\section*{How long should an idle DRAM wait before powering down?}

An idle gap of length $t>0$ starts when the last memory request is finished and ends when the next one arrives. During the gap the memory is either in standby, at constant power $P_s$, or in power-down, at constant power $P_d<P_s$. It keeps its data in both states, and both powers include refresh. Write $\Delta P=P_s-P_d$.

One entry into power-down together with the exit that follows costs an energy $E>0$ on top of the two state powers. This cost is charged in full, even if the gap ends just after entry. The memory is in standby when a gap starts and must be back in standby when it ends. Request times are the same for every controller.

A time-out $\tau$ is a rule fixed in advance: stay in standby, and enter power-down if the gap is still running after a time $\tau$. A gap with $t\le\tau$ therefore sees no entry.

\subsection*{Problem 1: What does a time-out cost?}

Even a memory that sat in power-down for the whole gap, with free transitions, would use $P_d t$. Call this the floor. Find the energy $A(t)$ that a time-out $\tau$ spends above the floor.

\textbf{Predict first.} Once the memory has entered power-down, does $A$ go on growing with $t$?

\textbf{Solution.} If $t\le\tau$, the memory uses $P_s t$, which lies $\Delta P\,t$ above the floor. If $t>\tau$, it spends a time $\tau$ in standby and $t-\tau$ in power-down, and pays for one transition pair:
\begin{equation}
P_s\tau+P_d(t-\tau)+E-P_d t=\Delta P\,\tau+E .
\end{equation}
Together,
\begin{equation}
A(t)=\left\{\begin{array}{ll}
\Delta P\,t, & t\le\tau,\\
\Delta P\,\tau+E, & t>\tau .
\end{array}\right.
\label{eq:online}
\end{equation}
The excess stops growing after entry, because from then on the memory runs at the floor power. At $t=\tau$ it jumps by $E$.

\subsection*{Problem 2: What would a controller with foresight pay?}

Suppose a second controller knows every gap length in advance. Find its smallest possible excess $O(t)$.

\textbf{Predict first.} Could it pay to wait in standby for a while and then power down, if $t$ is known?

\textbf{Solution.} Let a schedule spend a total time $s$ in standby and enter power-down $k$ times. Its excess is $\Delta P\,s+kE$. With $k=0$ the memory is in standby throughout, so $s=t$ and the excess is $\Delta P\,t$. With $k\ge1$ the excess is at least $E$, and one immediate entry, $k=1$ and $s=0$, reaches that value. Hence
\begin{equation}
O(t)=\min(\Delta P\,t,\;E).
\label{eq:offline}
\end{equation}
Waiting before an entry adds $\Delta P\,s$ and gains nothing when $t$ is known. The two options cost the same at the break-even length
\begin{equation}
\tau_*=\frac{E}{\Delta P}.
\label{eq:breakeven}
\end{equation}

\subsection*{Problem 3: Why does break-even waiting give a factor of two?}

Set $\tau=\tau_*$. Show that the excess over any sequence of gaps is at most twice that of the controller with foresight.

\textbf{Predict first.} Which gaps cause the loss: those shorter than $\tau_*$ or those longer?

\textbf{Solution.} For $t\le\tau_*$, equations (\ref{eq:online}) and (\ref{eq:offline}) both give $\Delta P\,t$, so nothing is lost. For $t>\tau_*$ the time-out pays
\begin{equation}
A(t)=\Delta P\,\tau_*+E=2E,
\end{equation}
while $O(t)=E$. Every gap thus obeys $A(t)\le 2\,O(t)$. The gaps are independent, since each starts and ends in standby, so the inequalities add up:
\begin{equation}
\sum_i A(t_i)\le 2\sum_i O(t_i).
\label{eq:two}
\end{equation}
The loss comes from the longer gaps. Each of them costs one $E$ spent on waiting and one $E$ spent on the transition.

The bound concerns energy above the floor. Adding the same floor energy $P_d\sum_i t_i$ to both controllers can bring the ratio of total energies closer to one, but cannot raise it above two.

\subsection*{Problem 4: Can another time-out do better?}

Let every positive gap length be possible. Find the worst ratio $A/O$ for an arbitrary time-out, and minimise it.

\textbf{Predict first.} If you wanted to embarrass a given time-out, when would you send the next request?

\textbf{Solution.} Measure times in units of the break-even length, $u=t/\tau_*$ and $x=\tau/\tau_*$, and energies in units of $E$. Then $O=\min(u,1)$, while $A=u$ for $u\le x$ and $A=1+x$ for $u>x$.

Take $0<x<\infty$. Gaps without an entry have the ratio $u/\min(u,1)=\max(u,1)$, which is at most $\max(x,1)$. Gaps with an entry have the ratio $(1+x)/\min(u,1)$, which does not increase with $u$. Its supremum is therefore approached as $u$ falls towards $x$: the most damaging request arrives just after entry. This supremum is at least $1+x$ and so exceeds $\max(x,1)$. The worst ratio is
\begin{equation}
R(x)=\frac{1+x}{\min(x,1)}=1+\max\left(x,\frac1x\right).
\label{eq:worst}
\end{equation}
One of the numbers $x$ and $1/x$ is at least 1, so $R(x)\ge2$, with equality for $x=1$ alone.

How much of the guarantee is lost if the time-out misses the break-even length? The plot shows the two expressions $1+1/x$ and $1+x$ from (\ref{eq:worst}) against the scaled time-out $x$; the higher curve at each $x$ is the worst ratio $R(x)$. The curves cross at $x=1$, where $R=2$, and a time-out half or twice as long as break-even raises the worst ratio to 3.

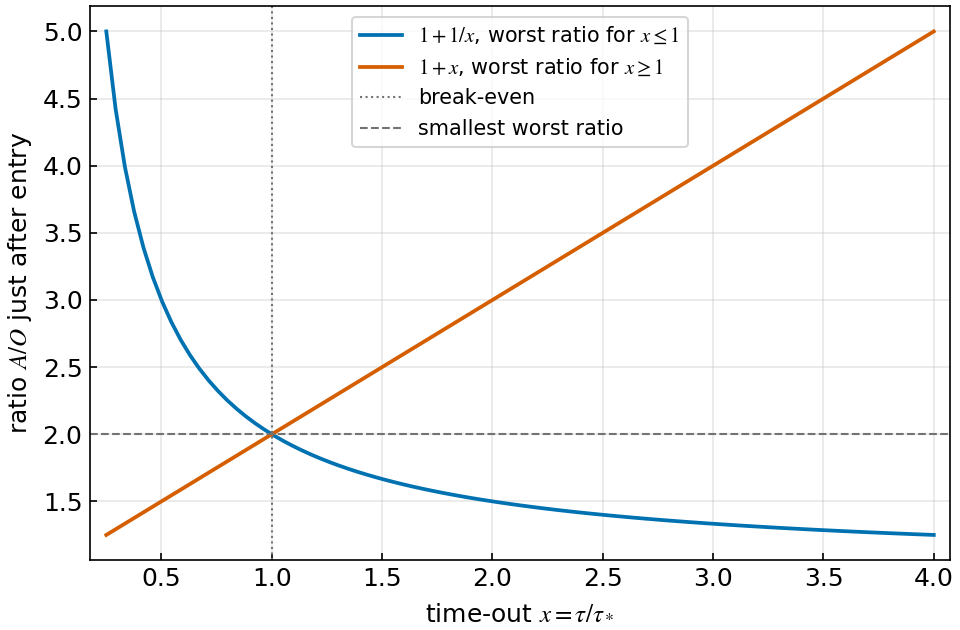

Two extreme rules remain. Immediate entry, $x=0$, has the ratio $1/\min(u,1)$, which grows without limit as $u\to0$. Never entering has the ratio $\max(u,1)$, which grows without limit as $u\to\infty$. So no deterministic time-out has a worst ratio below 2, and $\tau_*$ is the one that attains it.

Sequences of gaps change nothing here. The ratio of summed excesses is an average of the single-gap ratios with weights $O(t_i)$, so it cannot exceed $R$, and a sequence of equal gaps reproduces any single-gap ratio.

\subsection*{Problem 5: What if the gap length is known to lie in a range?}

A display timetable limits the gaps. Let all lengths from $t_{\min}$ to $t_{\max}$ be possible, and no others, with $a=t_{\min}/\tau_*$, $b=t_{\max}/\tau_*$ and $0<a<b$. When is 2 still the smallest worst ratio?

\textbf{Predict first.} Problem 4 used very short gaps against immediate entry and very long gaps against never entering. How short and how long must they be?

\textbf{Solution.} Immediate entry now has the worst ratio $\max(1,1/a)$, found at the shortest gap. This is below 2 if $a>1/2$. Never entering has the worst ratio $\max(1,b)$, found at the longest gap. This is below 2 if $b<2$. In either case some rule beats the factor of two, so the conditions
\begin{equation}
t_{\min}\le\frac{\tau_*}{2},\qquad t_{\max}\ge 2\tau_*
\label{eq:range}
\end{equation}
are necessary. They are also sufficient, as three cases show:
\begin{itemize}
\item If $x<a$, every gap triggers an entry, and the shortest one has the ratio $(1+x)/a\ge1/a\ge2$.
\item If $a\le x<b$, gaps just longer than $x$ are possible, and they push the ratio towards $R(x)\ge2$.
\item If $x\ge b$, no gap triggers an entry, and the longest one has the ratio $b\ge2$.
\end{itemize}
The break-even time-out $x=1$ attains the value 2, so under (\ref{eq:range}) it remains an optimal choice.

\subsection*{Problem 6: Deep idle between display frames}

A model LPDDR4 memory feeds a display at 60 frames per second, so a frame period lasts 16.7 ms. Each period contains one idle gap, between the end of one frame's memory traffic and the start of the next. All lengths from 0.1 ms to 12 ms are possible.

The memory has a deep idle state that retains data. Its parameters are assumed: $P_s=80$ mW in standby, $P_d=8$ mW in deep idle, and $E=0.036$ mJ per entry and exit. Six successive frames, made up for this exercise, leave gaps of 0.2, 0.4, 0.6, 1.5, 6.0 and 9.0 ms. Choose the time-out, check that its guarantee is the best possible, and evaluate the six frames.

\textbf{Predict first.} Will the time-out with the best guarantee also use the least energy on these six gaps?

\textbf{Solution.} The power saved is $\Delta P=72$ mW, and (\ref{eq:breakeven}) gives
\begin{equation}
\tau_*=\frac{E}{\Delta P}=0.500\ \mathrm{ms}.
\end{equation}
The range of gaps gives $a=0.200$ and $b=24$. Both conditions in (\ref{eq:range}) hold, so no time-out has a worst ratio below 2.

In the six frames, the first two gaps are shorter than $\tau_*$ and cost $\Delta P\,t$ under either controller. Each of the other four costs $2E$ with the time-out and $E$ with foresight. The sums are
\begin{equation}
\sum_i A(t_i)=0.331\ \mathrm{mJ},\qquad
\sum_i O(t_i)=0.187\ \mathrm{mJ}.
\end{equation}
Their ratio is 1.77, within the bound (\ref{eq:two}). Averaged over the six frame periods, the time-out spends 3.31 mW above the floor.

The same calculation for other rules gives the table below. Its middle column is the worst ratio over the possible range, and its last column is the ratio for the six frames.

\begin{center}
\begin{tabular}{lcc}
\hline
Rule & Worst ratio & Six frames\\
\hline
Enter at once & 5 & 1.15\\
$\tau=\tau_*/2$ & 3 & 1.52\\
$\tau=\tau_*$ & 2 & 1.77\\
$\tau=2\tau_*$ & 3 & 2.19\\
Never enter & 24 & 6.81\\
\hline
\end{tabular}
\end{center}

Immediate entry uses less energy on these six gaps than the break-even time-out, because four of them are long. Its guarantee is weaker: a run of the shortest possible gaps would drive its ratio to 5. The break-even time-out gives up some energy on this sequence in return for a bound that holds for every sequence.

A stricter timetable changes the choice. If every gap is guaranteed to exceed $\tau_*$, immediate entry costs $E$ per gap and matches the controller with foresight, while the break-even time-out costs $2E$ per gap. The time-out $E/\Delta P$ is thus the choice for gaps that may turn out short or long; a guarantee of long gaps makes the waiting unnecessary.